# Diffusion profile with a Bohm-flux boundary

A plasma fills a slab between two sheath edges. The aim is to find its density profile and the ratio of edge density to central density. At each "Predict" line, cover the text below it and write your own answer first.

## Premises and conventions

The coordinate $x$ runs from $-l/2$ to $l/2$, where $l$ is the distance between the two sheath edges. Temperatures $T_e$ and $T_i$ are in energy units, so Boltzmann's constant is already included in them. The positive elementary charge is $e$.

1. The plasma is steady, varies with $x$ alone, and contains electrons and one species of singly charged positive ion of mass $M$. Both have the density $n(x)>0$, including at the sheath edges.
2. $T_e$ and $T_i$ are uniform. Ion inertia, electron inertia and electron friction are left out of the force balances.
3. An ion drifting at velocity $u$ feels the friction force $-M\nu_i u$, with a constant frequency $\nu_i>0$.
4. Electrons ionize the gas at the rate $\nu_{iz}n$ per unit volume, with a uniform ionization frequency $\nu_{iz}>0$. Recombination in the volume is left out.
5. At each sheath edge, ions leave with the flux $n u_B$, where $u_B=\sqrt{T_e/M}$ is the Bohm speed.

## Step 1: the diffusion coefficient

The force balances per unit volume are

$$
0=-enE-T_e\frac{dn}{dx},\qquad
0=enE-T_i\frac{dn}{dx}-M\nu_i\Gamma ,
$$

where $E$ is the electric field and $\Gamma=nu$ is the ion flux.

**Predict:** which combination of the two equations removes the field?

Their sum does, because the electric forces on the two species are opposite:

$$
\Gamma=-D_a\frac{dn}{dx},\qquad D_a=\frac{T_e+T_i}{M\nu_i}.
$$

This is the ambipolar diffusion coefficient. It is constant because $T_e$, $T_i$, $M$ and $\nu_i$ are constant.

## Step 2: the equation for the density

In steady state, the flux grows by what ionization adds, so $d\Gamma/dx=\nu_{iz}n$. Inserting the flux from Step 1 gives

$$
\frac{d^2n}{dx^2}+\beta^2 n=0,\qquad \beta=\sqrt{\frac{\nu_{iz}}{D_a}}>0 .
$$

**Predict:** what is the general solution, and how many constants does it have?

It has two constants:

$$
n=A\cos\beta x+C\sin\beta x .
$$

At the centre $n(0)=A$, so $A=n_0>0$ is the central density.

Positivity also restricts $\beta$. The solution is a sinusoid whose neighbouring zeros lie $\pi/\beta$ apart. A closed interval without a zero must therefore be shorter than $\pi/\beta$. Hence $l<\pi/\beta$, or

$$
0<\xi<\frac{\pi}{2},\qquad \xi=\frac{\beta l}{2}.
$$

Both $\sin\xi$ and $\cos\xi$ are then positive.

## Step 3: the two edge conditions

The outward flux is $+\Gamma$ at the right edge and $-\Gamma$ at the left edge. Setting each equal to the local Bohm flux gives

$$
D_a\beta\,(A\sin\xi-C\cos\xi)=u_B(A\cos\xi+C\sin\xi),
$$

$$
D_a\beta\,(A\sin\xi+C\cos\xi)=u_B(A\cos\xi-C\sin\xi).
$$

**Predict:** what does subtracting the second line from the first say about $C$?

The terms in $A$ cancel, leaving

$$
C\,(D_a\beta\cos\xi+u_B\sin\xi)=0 .
$$

The bracket is positive, so $C=0$. The profile is symmetric:

$$
n(x)=n_0\cos\beta x .
$$

Adding the two lines and dividing by $2D_a\beta A\cos\xi$ gives the condition on $\beta$:

$$
\boxed{\tan\frac{\beta l}{2}=\frac{u_B}{\beta D_a}}
$$

The central density has dropped out. The boundary condition fixes the shape of the profile and leaves its height free.

## Step 4: one root, and what it fixes

Define the dimensionless number

$$
B=\frac{u_B l}{2D_a}.
$$

Since $\beta=2\xi/l$, the boxed condition becomes

$$
\xi\tan\xi=B .
$$

**Predict:** how many roots lie between $0$ and $\pi/2$?

There is one. On this interval $\xi$ and $\tan\xi$ are both positive and increasing, so their product increases. It starts from zero and grows without bound as $\xi\to\pi/2$, so it takes each positive value $B$ once.

The root also fixes the ionization frequency that a steady plasma requires:

$$
\nu_{iz}=\beta^2D_a=\frac{4\xi^2D_a}{l^2}.
$$

A particle count checks the result. The ionization per unit area of the slab is

$$
\nu_{iz}\int_{-l/2}^{l/2}n_0\cos\beta x\,dx
=\beta^2D_a\,\frac{2n_0\sin\xi}{\beta}
=2D_a\beta n_0\sin\xi .
$$

By the edge condition this equals $2n_0u_B\cos\xi$, which is the Bohm loss through the two edges.

## Step 5: the edge-to-centre ratio

Let $n_s=n(l/2)$ be the density at a sheath edge. From the profile, $n_s/n_0=\cos\xi$.

**Predict:** how can you write this cosine using the known tangent?

Use $1+\tan^2\xi=1/\cos^2\xi$ and take the positive root, since $\cos\xi>0$:

$$
\boxed{\frac{n_s}{n_0}=\left[1+\left(\frac{u_B}{\beta D_a}\right)^2\right]^{-1/2}}
$$

Here $\beta$ is the root found in Step 4, so it depends on $D_a$ too.

## Step 6: the high-pressure limit

Let the ion collision frequency be $\nu_i=Kn_g$, with a constant rate coefficient $K$ and gas density $n_g$. For an ideal gas at pressure $p$ and temperature $T_g$, $n_g=p/(k_BT_g)$. Using $Mu_B^2=T_e$,

$$
B=\frac{l\nu_i}{2u_B}\,\frac{T_e}{T_e+T_i}.
$$

At fixed $l$, $K$ and temperatures, $B$ is proportional to $p$. High pressure then means $B\to\infty$.

**Predict:** where does the root $\xi$ go in this limit?

Rewrite the root condition as $\cot\xi=\xi/B$. Since $\xi<\pi/2$, the right side is below $\pi/(2B)$ and tends to zero. Therefore $\xi\to\pi/2$ and $\beta\to\pi/l$.

It would be too crude to put $\xi=\pi/2$ into $\cos\xi$, because that gives zero and loses the leading term. Multiply the root condition by $\cos\xi/B$ instead:

$$
\frac{n_s}{n_0}=\cos\xi=\frac{\xi\sin\xi}{B}.
$$

Now $\xi\sin\xi\to\pi/2$, so the leading behaviour is

$$
\boxed{\frac{n_s}{n_0}\to\frac{\pi}{2B}=\frac{\pi D_a}{l u_B}}
$$

in the sense that the quotient of the two sides tends to 1.

**Predict:** at finite $B$, does the limiting formula lie above or below the full ratio?

The full ratio divided by the limiting formula is $(2\xi/\pi)\sin\xi$. Both factors are below 1 for $0<\xi<\pi/2$, so the limiting formula lies above.

## Numerical illustration: a hydrogen slab

Take a hydrogen plasma with $l=$ 10 cm and $p=$ 200 mTorr. The model assumes that $\mathrm{H_3^+}$ is the one ion species, with mass 3.024 amu. It also uses these assumed parameters:

- gas temperature $T_g=$ 300 K, with $T_i=k_BT_g$;
- electron temperature $T_e=$ 3 eV;
- ion collision rate coefficient $K=$ 10⁻⁹ cm³/s.

**Predict:** in what order must the quantities be calculated?

Start with the gas, continue with transport, and then solve for the root.

| Quantity | Formula | Value |
|---|---|---|
| Gas density | $n_g=p/(k_BT_g)$ | 6.44 × 10²¹ m⁻³ |
| Ion collision frequency | $\nu_i=Kn_g$ | 6.44 × 10⁶ s⁻¹ |
| Ambipolar coefficient | $D_a=(T_e+T_i)/(M\nu_i)$ | 15.0 m²/s |
| Bohm speed | $u_B=\sqrt{T_e/M}$ | 9780 m/s |
| Dimensionless number | $B=u_Bl/(2D_a)$ | 32.6 |
| Root | $\xi\tan\xi=B$ | 1.524 |
| Wavenumber | $\beta=2\xi/l$ | 30.5 m⁻¹ |
| Required ionization frequency | $\nu_{iz}=\beta^2D_a$ | 1.39 × 10⁴ s⁻¹ |

The full formula gives

$$
\frac{n_s}{n_0}=\left[1+\left(\frac{u_B}{\beta D_a}\right)^2\right]^{-1/2}=0.04667.
$$

The limiting formula $\pi D_a/(lu_B)$ gives 0.04816, which is higher by 3.2 percent. For this model slab, the density at each sheath edge is therefore 4.67 percent of the central density.

Step 6 is illustrated by plotting the full ratio and its limiting formula against pressure for this hydrogen slab, with $l=$ 10 cm, $T_e=$ 3 eV, $T_g=$ 300 K, and $M$ and $K$ also held at the values above. The limiting formula lies above the full ratio throughout, and the two curves draw together as the pressure rises. The vertical line marks the example's pressure of 200 mTorr, where they are already close.

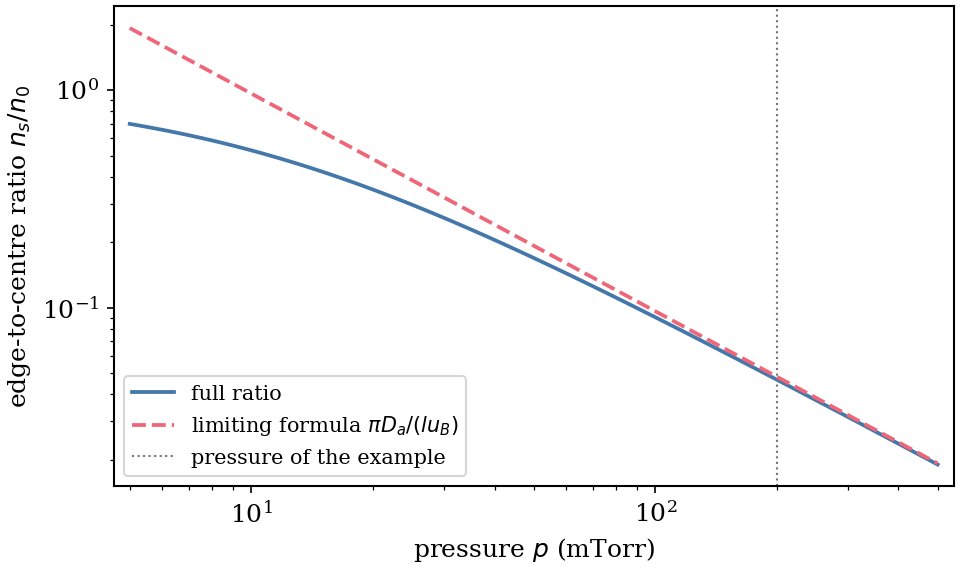

